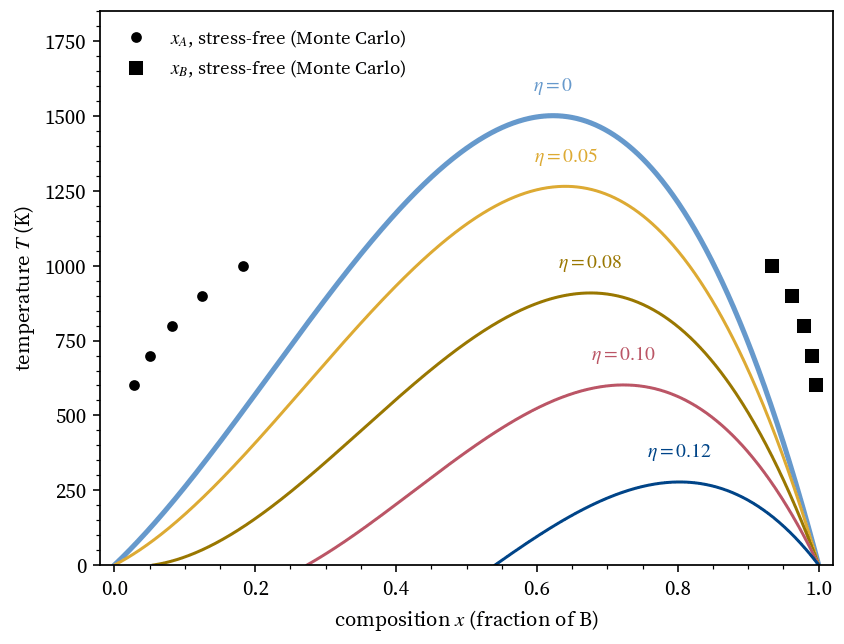

Start at 800 K and run your eye straight across. You meet a black dot on the left and a black square on the right, and between them you cut the light blue, yellow and olive curves. You pass well above the red one, labelled $\eta=0.10$. So is an alloy with that misfit, at $x=0.5$ and 800 K, stable or not?

Both answers are on the screen, because the symbols and the curves answer different questions. The symbols are coexisting compositions from lattice Monte Carlo, for two phases free of stress. They say: separate. The curves are spinodals of a random-mixing, mean-field version of the same model. Beneath a curve, a long, gentle composition wave lowers the free energy, even though the lattice stays continuous and has to strain to follow it. Here $\eta$ is the relative difference in lattice constant between pure A and pure B.

The red curve says that no such wave will grow. In fact it says more. We are above its summit, so the free energy with the strain term included is convex at every composition. Large-amplitude coherent layers don't pay either. Within this description, the alloy can reach the state marked by the symbols only by giving up coherency. Being below the red summit but outside the curve would be different: coherent separation might then still be possible, by nucleation.

Now let's test how misfit enters. Stay at $x=0.5$ and read upwards. Light blue is near 1390 K and yellow near 1140 K, so a misfit of 0.05 costs about 250 K. If the cost goes as $\eta^2$, doubling the misfit should cost 1000 K and put the red curve near 390 K. Look: it's at about 380 K, as good as our reading.

But a quadratic cost doesn't explain the shapes. Look at the feet of the curves. On the right, all five end at $x=1$. On the left, the olive foot has just come away from zero, the red one stands near 0.27, and the dark blue one is past the middle. The summits drift right as well. Yet the strain energy has no preference for A or B. Where does the lopsidedness come from?

Write the spinodal condition for this model, with energies in meV:

$$kT_s = x(1-x)\left[\,192+576x-2Y\Omega\eta^2\,\right]$$

$Y$ is the biaxial elastic modulus and $\Omega$ the atomic volume. The first two terms in the bracket are the chemical drive towards separation. It's four times stronger at the B end, 768 against 192, because the energy of a local cluster depends on which species is in the majority. The strain term is the same at every composition. Subtract a constant from a sloping line and the weak end reaches zero first. Strain brings no asymmetry of its own; it exposes the chemical one.

Check it on the red foot. With $Y=200$ GPa and $\Omega=0.014$ nm³, the strain term at $\eta=0.10$ is about 350 meV. The bracket vanishes at $x=(350-192)/576\approx0.27$, which is where the curve lands. To the left of that point, cooling doesn't help: no temperature makes the uniform alloy unstable to a small coherent wave.

Now for the curve that isn't there. The energies here are round numbers, roughly in the regime of gold–nickel, with A as gold and B as nickel. For that pair $\eta$ is about 0.15. Where would you draw it?

Work it out before you answer. The strain term becomes about 790 meV, and the chemical drive never exceeds 768. The bracket is negative everywhere, so there is nothing to draw. The coherent spinodal hasn't moved down to some low temperature; it has gone.

You should object that 790 against 768 is a thin margin for a rough modulus. Quite right. So make $Y$ 20 per cent smaller. A spinodal comes back, squeezed against the B-rich side, but its summit stays below 100 K. Whether the curve strictly vanishes depends on the modulus. That it's out of reach at annealing temperatures does not, at least for changes of that size. Strains this large do stretch linear elasticity, and energies fitted to a real miscibility gap would already contain part of the misfit effect. Take this as a scale, not as a prediction for gold–nickel.

One last temptation: don't join the black symbols over the top of the light blue curve. That summit, at 1500 K, is a mean-field result, and mean field ignores the local clustering that lets a mixed alloy lower its energy without separating. For the plain nearest-neighbour model on this fcc lattice, it puts the critical temperature more than a fifth too high. The simulations behind the symbols place the critical point only somewhere between 1000 and 1600 K. So don't measure the gap between symbols and curves in kelvin. Compare the curves with one another: they share the same approximation, and only the misfit changes.